Take a chain of sites with alternating hoppings, $t_1$ inside each two-site cell and $t_2$ between cells, in a tight-binding model without electron repulsion. If $t_1<t_2$ and the chain is cut between cells, each end holds a state inside the bulk gap. In a finite chain the two end states overlap and combine into a pair of levels at $\pm E$. How long must the chain be before this coupling can be neglected?

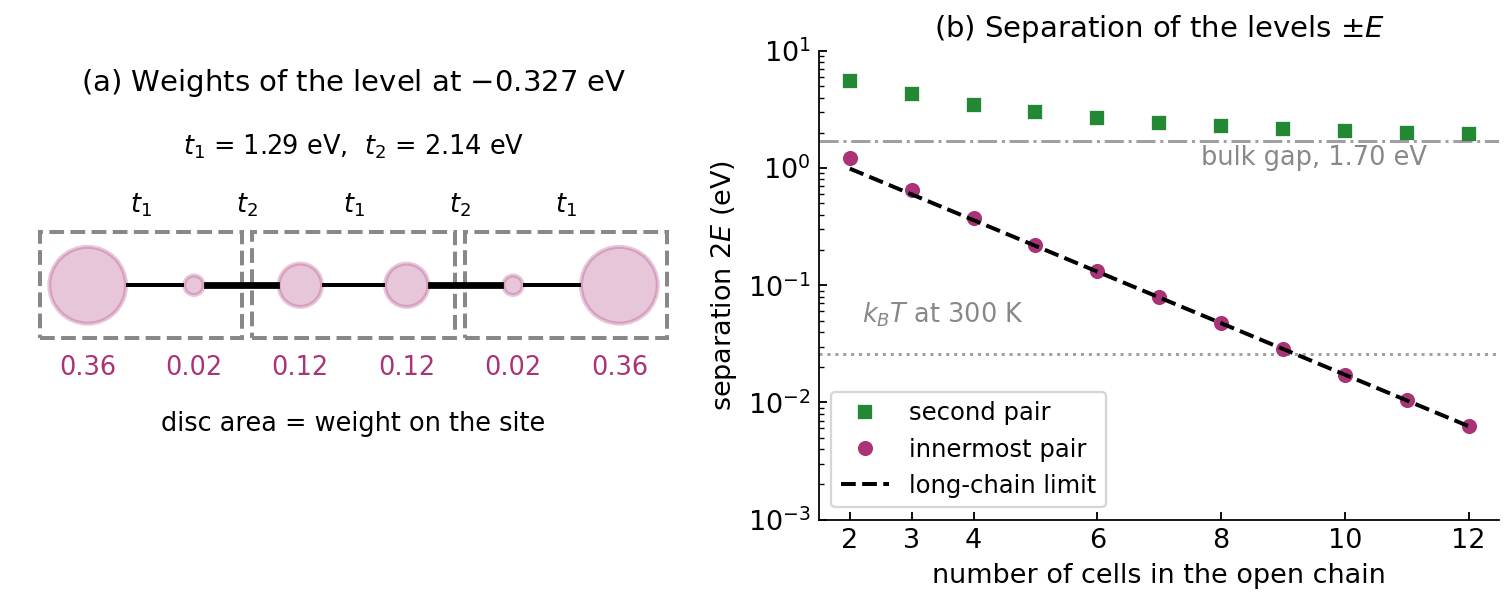

Panel (a) shows the lower level of this pair for three cells. Start at the left end and step over every second site: the first step takes the weight from 0.36 to 0.12, a factor of about one third. For an isolated end state the factor is $(t_1/t_2)^2=0.36$, since its amplitude falls by $t_1/t_2=0.60$ per cell. The next step is steeper, because three cells are too few for the two ends to be independent.

The separation $2E$ depends on the amplitude with which one end state reaches the other end, not on its square. Each added cell therefore multiplies it by 0.60 in a long chain:

$$2E\simeq 2t_2\left[1-\left(\frac{t_1}{t_2}\right)^2\right]\left(\frac{t_1}{t_2}\right)^N,$$

where $N$ is the number of cells. This is the dashed line in panel (b). The magenta point at $N=2$ lies visibly above it; from about five cells on, the line is good enough for any estimate.

Three ranges follow. In the shortest chains the separation is comparable with the bulk gap, and "end state" is little more than a name. In the middle range it is well below the gap but still above $k_BT$ at room temperature, so the lower level is preferentially filled. The third range begins where the magenta points pass below the dotted line. Find the first chain for which this happens and add five cells: since $0.60^5\approx 0.08$, the separation is now less than a tenth of $k_BT$, and thermal occupation hardly distinguishes the two levels.

The green squares obey a different law. They belong to states spread along the whole chain, standing waves whose smallest wave number, measured from the band edge, scales roughly as $1/N$. Their excess over the bulk gap therefore falls only about as $1/N^2$. Going from 6 to 12 cells reduces that excess roughly fourfold, while the magenta separation drops by a factor of about twenty.

The logarithmic axis hides how much this matters. At $N=12$ the green square seems almost to touch the dash-dotted line, yet it is still some 0.3 eV above it. Compare this with the magenta point at the same $N$: the remaining size effect on the extended states is tens of times larger than the entire splitting of the end states. A chain can thus be long for its ends and still short for its bands.